# Scattering law of an isotropic harmonic oscillator: one proton in model TiH₂

A nucleus bound in an isotropic harmonic well takes up energy from a neutron in whole quanta $\hbar\omega_0$. Its scattering law is therefore a ladder of sharp lines. This page finds the line weights from one mode and one starting level, extends them to any temperature, and compares the two results with numbers.

## 1. Result and conventions

Let $\mathbf Q=\mathbf k_i-\mathbf k_f$ be the wavevector and $\hbar\omega=E_i-E_f$ the energy that the neutron gives to the sample. Positive $\omega$ means that the neutron loses energy. For one nucleus at position $\mathbf r$ the incoherent scattering law is

$$S_{\rm inc}(\mathbf Q,\omega)=\frac1{2\pi}\int_{-\infty}^{\infty}dt\,e^{-i\omega t}\left\langle e^{-i\mathbf Q\cdot\mathbf r(0)}e^{i\mathbf Q\cdot\mathbf r(t)}\right\rangle .$$

Inserting the energy levels $E_a$ of the nucleus, with thermal populations $p_a$, gives the equivalent form

$$S_{\rm inc}(\mathbf Q,\omega)=\sum_{a,f}p_a\left|\langle f|e^{i\mathbf Q\cdot\mathbf r}|a\rangle\right|^2\delta\!\left(\omega-\frac{E_f-E_a}{\hbar}\right).$$

With the delta function in $\omega$, $S_{\rm inc}$ has the dimension of time, and its integral over $\omega$ is 1.

For mass $M$, frequency $\omega_0$ and temperature $T$, define

$$u=\frac{\hbar Q^2}{2M\omega_0},\qquad b=\frac{\hbar\omega_0}{k_BT},\qquad 2W=u\coth\frac b2,\qquad y=\frac{u}{\sinh(b/2)} .$$

The general statement is

$$\boxed{S_{\rm inc}(Q,\omega)=\sum_{n=-\infty}^{\infty}P_n\,\delta(\omega-n\omega_0),\qquad P_n=e^{-2W+nb/2}\,I_n(y)}$$

where $I_n$ is the modified Bessel function of the first kind. At $T=0$ it becomes the Poisson ladder

$$P_n=\frac{(2W)^n}{n!}e^{-2W}\quad(n\ge0),\qquad P_n=0\quad(n<0),\qquad 2W=u .$$

## 2. The model

Consider a titanium contact layer hydrided to the composition TiH₂ and held at 10 K. The model keeps one proton of this layer and makes three premises:

- The proton sits in a well with potential energy $\tfrac12M\omega_0^2r^2$.
- The centre of the well is at rest.
- The proton is not coupled to the other protons.

The mass is $M=$ 1.008 amu. The quantum $\hbar\omega_0=$ 140 meV is an assumed parameter, so the numbers below belong to the model and not to the material.

The variable $u$ has two useful readings. First, it is the recoil energy $\hbar^2Q^2/2M$ of a free nucleus divided by the quantum $\hbar\omega_0$. Second, it is $(Q/Q_0)^2$ with

$$Q_0=\sqrt{\frac{2M\omega_0}{\hbar}} ,$$

which here is 8.22 Å⁻¹. The inverse $1/Q_0$ is the root-mean-square displacement along one axis in the ground state, 0.122 Å.

## 3. Three dimensions reduce to one mode

Because the well is isotropic, the $x$ axis can be laid along $\mathbf Q$ for every direction of $\mathbf Q$. Then $e^{i\mathbf Q\cdot\mathbf r}=e^{iQx}$ acts on the $x$ motion alone. The quantum numbers of the $y$ and $z$ motions stay unchanged, and their populations sum to 1. One oscillator along $\mathbf Q$ thus carries the whole scattering law.

The same follows with axes fixed in the crystal. Let $u_j$ be the value of $u$ formed with the component $Q_j$, so that $u_x+u_y+u_z=u$. Starting from the ground state, the weight of the final state $(n_x,n_y,n_z)$ is a product of three one-mode weights, which section 4 shows to be Poisson weights. Summing over the degenerate states with $n_x+n_y+n_z=n$ gives, by the multinomial theorem,

$$\sum_{n_x+n_y+n_z=n}\ \prod_{j}\frac{u_j^{n_j}e^{-u_j}}{n_j!}=\frac{u^n}{n!}e^{-u}.$$

The direction of $\mathbf Q$ shifts weight among the degenerate states but leaves the weight of the line as it was. An average over crystal orientations therefore changes nothing.

## 4. The smallest case: one mode, one starting level

Measure length in units of $\ell=\sqrt{\hbar/M\omega_0}$, and set $\xi=x/\ell$ and $\kappa=Q\ell$. Then $u=\kappa^2/2$. The normalised levels are

$$\psi_n(\xi)=\frac{H_n(\xi)}{\sqrt{2^n n!}}\,\psi_0(\xi),\qquad \psi_0^2(\xi)=\frac{e^{-\xi^2}}{\sqrt\pi},$$

with the Hermite polynomials $H_0=1$, $H_1=2\xi$, $H_2=4\xi^2-2$ and so on.

At $T=0$ the proton starts in level 0, and we need the amplitudes $A_n=\langle n|e^{i\kappa\xi}|0\rangle$. The generating function $\sum_n s^nH_n(\xi)/n!=e^{2s\xi-s^2}$ gives all of them through one Gaussian integral:

$$\int_{-\infty}^{\infty}\frac{d\xi}{\sqrt\pi}\,e^{-\xi^2+2s\xi-s^2+i\kappa\xi}
=e^{-s^2+(2s+i\kappa)^2/4}=e^{is\kappa-\kappa^2/4}.$$

Comparing the coefficients of $s^n/n!$ on the two sides, we find

$$\int_{-\infty}^{\infty}d\xi\,\psi_0^2H_n\,e^{i\kappa\xi}=(i\kappa)^ne^{-\kappa^2/4},
\qquad A_n=\frac{(i\sqrt u)^n}{\sqrt{n!}}\,e^{-u/2}.$$

The first three amplitudes are

$$A_0=e^{-u/2},\qquad A_1=i\sqrt u\,e^{-u/2},\qquad A_2=-\frac{u}{\sqrt2}\,e^{-u/2}.$$

Their squares, and those of all higher amplitudes, are the Poisson weights

$$P_n=|A_n|^2=\frac{u^n}{n!}e^{-u}.$$

They sum to 1, because $\sum_nu^n/n!=e^u$.

### Where each line peaks

Two different questions can be asked of this ladder.

**Fixed line, varying $Q$.** For $n\ge1$,

$$\frac{dP_n}{du}=\frac{u^{n-1}}{n!}(n-u)\,e^{-u},$$

which changes sign from plus to minus at $u=n$. Line $n$ thus peaks at $2W=n$, that is at $Q=Q_0\sqrt n$, with height $n^ne^{-n}/n!$. The elastic line, $n=0$, falls steadily from its value 1 at $Q=0$.

**Fixed $Q$, varying line.** The ratio of neighbours is $P_n/P_{n-1}=u/n$. The weights grow with $n$ as long as $n<u$ and fall afterwards. When $u$ is not an integer, the strongest line is the integer part of $u$.

The ratio also links the two answers: at its own maximum in $Q$, line $n$ is as strong as line $n-1$.

Each curve with $n\ge1$ reaches its maximum where it crosses the falling curve of line $n-1$. The curves are the weights $P_n$ of the first four lines against $Q$ at $T=0$, with the mass fixed at 1.008 amu and the quantum $\hbar\omega_0$ at 140 meV. From $n=1$ to $n=3$ the maxima move to larger $Q$ and become lower, while the elastic line only falls.

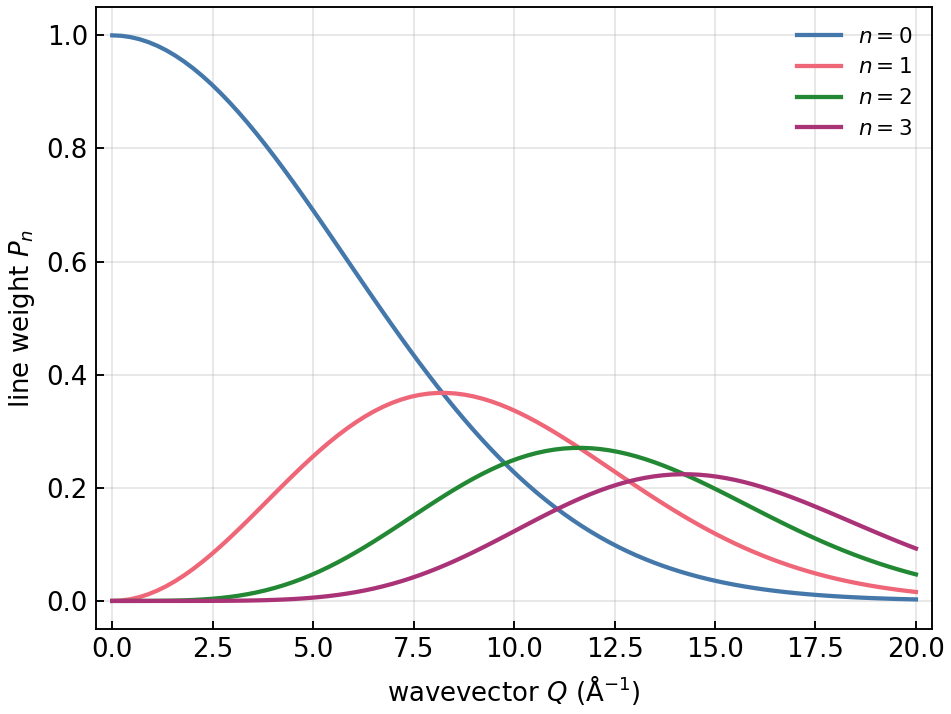

| Line $n$ | Peak position $Q$ (Å⁻¹) | Peak weight |
|---|---|---|
| 1 | 8.22 | 0.368 |
| 2 | 11.6 | 0.271 |
| 3 | 14.2 | 0.224 |

## 5. Any temperature

Let $a$ and $a^\dagger$ be the ladder operators of the mode along $\mathbf Q$. Then

$$x(t)=\sqrt{\frac{\hbar}{2M\omega_0}}\left(a\,e^{-i\omega_0t}+a^\dagger e^{i\omega_0t}\right).$$

**Step 1: combine the exponentials.** Set $A=-iQx(0)$ and $B=iQx(t)$. Their commutator is a number, so $e^Ae^B=e^{A+B}e^{[A,B]/2}$. For an operator $C$ linear in $a$ and $a^\dagger$, Bloch's theorem for a harmonic oscillator in thermal equilibrium states $\langle e^C\rangle=e^{\langle C^2\rangle/2}$. Together, and with $\langle x^2(t)\rangle=\langle x^2\rangle$, these give

$$\langle e^Ae^B\rangle=\exp\!\left[-Q^2\langle x^2\rangle+Q^2\langle x(0)x(t)\rangle\right].$$

**Step 2: insert the thermal averages.** With $N=1/(e^b-1)$ we have $\langle a^\dagger a\rangle=N$ and $\langle aa^\dagger\rangle=N+1$. Hence

$$Q^2\langle x(0)x(t)\rangle=u\left[(N+1)e^{i\omega_0t}+Ne^{-i\omega_0t}\right].$$

At $t=0$ this is $Q^2\langle x^2\rangle=u(2N+1)=u\coth(b/2)=2W$.

**Step 3: make the exponent symmetric.** The identities

$$N+1=\frac{e^{b/2}}{2\sinh(b/2)},\qquad N=\frac{e^{-b/2}}{2\sinh(b/2)}$$

turn the time-dependent part into $\tfrac y2(z+1/z)$ with $z=e^{b/2+i\omega_0t}$.

**Step 4: expand.** The generating function of the Bessel functions, valid for every $z\neq0$, is

$$e^{\frac y2(z+1/z)}=\sum_{n=-\infty}^{\infty}I_n(y)\,z^n .$$

Each term contains $z^n=e^{nb/2}e^{in\omega_0t}$. The time integral turns $e^{in\omega_0t}$ into $\delta(\omega-n\omega_0)$, and the boxed law follows.

## 6. Comparison at 10 K

For small $y$ and $n\ge0$, $I_n(y)\to(y/2)^n/n!$. As $T\to0$ the factor $e^{nb/2}(y/2)^n$ becomes

$$\left(\frac{u}{1-e^{-b}}\right)^n\to u^n,$$

and $\coth(b/2)\to1$. The general law thus returns the weights of section 4.

The difference at finite temperature can be bounded. Level 0 has population $1-e^{-b}$, and all higher levels together have $e^{-b}$. No starting level can give a line a weight above 1. Each $P_n$ therefore differs from its Poisson value by at most $e^{-b}$. In the model at 10 K, $b=$ 162 and $e^{-b}=$ 2.77 × 10⁻⁷¹.

The next table takes $Q=$ 10 Å⁻¹, where $u=$ 1.48.

| Line $n$ | Energy transfer (meV) | Smallest case, $u^ne^{-u}/n!$ | General law at 10 K |
|---|---|---|---|
| 0 | 0 | 0.227 | 0.227 |
| 1 | 140 | 0.337 | 0.337 |
| 2 | 280 | 0.249 | 0.249 |
| 3 | 420 | 0.123 | 0.123 |

The strongest line is $n=1$, the integer part of $u$. These four lines hold a share of 0.937 of the total weight, and the rest lies at $n\ge4$.

## 7. Comparison on a warm oscillator

To test the Bessel functions where several levels are populated, take the same model oscillator at $b=2$, which means a temperature of 812 K. The direct route needs the amplitudes from every level $m$. Ordering the operators gives

$$e^{iQx}=e^{-u/2}\,e^{i\sqrt u\,a^\dagger}e^{i\sqrt u\,a}.$$

Expanding the two exponentials between levels $m$ and $m+n$, for $n\ge0$, gives a finite sum that is an associated Laguerre polynomial:

$$\left|\langle m+n|e^{iQx}|m\rangle\right|^2=\frac{m!}{(m+n)!}\,u^n e^{-u}\left[L_m^{(n)}(u)\right]^2 .$$

For $m=0$ the polynomial is 1, and the Poisson weight reappears. For the step from level 1 to level 2, $L_1^{(1)}(u)=2-u$, so the weight is $\tfrac12u(2-u)^2e^{-u}$. It vanishes at $u=2$, where the step from level 0 to level 1 does not.

Multiplying by the population $p_m=(1-e^{-b})e^{-mb}$ and adding the levels must reproduce $P_n$. The columns below show the contributions of the first three levels, the sum over the ten lowest levels, and the general law, again at $Q=$ 10 Å⁻¹.

| $n$ | $m=0$ | $m=1$ | $m=2$ | Ten levels | General law |
|---|---|---|---|---|---|
| 0 | 0.197 | 0.00616 | 0.00270 | 0.206 | 0.206 |
| 1 | 0.291 | 0.00531 | 2.13 × 10⁻⁴ | 0.297 | 0.297 |
| 2 | 0.216 | 0.0224 | 9.05 × 10⁻⁴ | 0.239 | 0.239 |

Three consequences separate the warm ladder from the cold one.

1. **Energy gain appears.** Since $I_{-n}=I_n$, the law gives $P_{-n}=e^{-nb}P_n$, the condition of detailed balance. The line at $-\hbar\omega_0$ has weight 0.0402.
2. **The elastic weight is not $e^{-2W}$.** It is $e^{-2W}I_0(y)$, and $I_0(y)>1$ for $y>0$. Here the factor $e^{-2W}$ is 0.143, while the elastic weight is 0.206.
3. **The peak rule changes.** Setting $dP_n/du=0$ at fixed $b$ gives $I_n'(y)/I_n(y)=\cosh(b/2)$. For $n=1$ and $b=2$ the solution is $y=$ 0.733, which corresponds to $2W=$ 1.13 and $u=$ 0.862. The rule $2W=n$ was derived for $T=0$, and it fails here.

## 8. Two sum rules for checking a calculation

Replace $z$ at $t=0$ by $e^{b/2+s}$. The generating function of the weights is then

$$\sum_nP_n\,e^{ns}=\exp\!\left[-2W+y\cosh\!\left(\frac b2+s\right)\right].$$

At $s=0$ the exponent is zero, so the weights sum to 1. The first and second derivatives of the exponent at $s=0$ are the mean and the variance of $n$:

$$\langle n\rangle=y\sinh\frac b2=u,\qquad \langle n^2\rangle-\langle n\rangle^2=y\cosh\frac b2=2W .$$

The mean energy transfer is $u\hbar\omega_0=\hbar^2Q^2/2M$, the recoil energy of a free nucleus, at every temperature. At $Q=$ 10 Å⁻¹ it is 207 meV. Temperature enters through the variance: heating widens the distribution over the lines and leaves its mean in place. At $T=0$ the mean and the variance coincide, as a Poisson distribution requires.

## 9. Practice

**At which $Q$ has the elastic line of the cold model fallen to one half?** Solve $e^{-u}=1/2$, which gives $u=\ln2$ and $Q=Q_0\sqrt{\ln2}=$ 6.84 Å⁻¹.

**At which $Q$ are the cold lines 1 and 2 equally strong?** The ratio $P_2/P_1=u/2$ equals 1 at $u=2$, which is the peak position of line 2, $Q=$ 11.6 Å⁻¹.

**How does $Q_0$ change if the quantum $\hbar\omega_0$ is doubled at fixed mass?** Since $Q_0\propto\sqrt{\omega_0}$, it grows by the factor $\sqrt2$, and every cold peak moves outward in $Q$ by the same factor.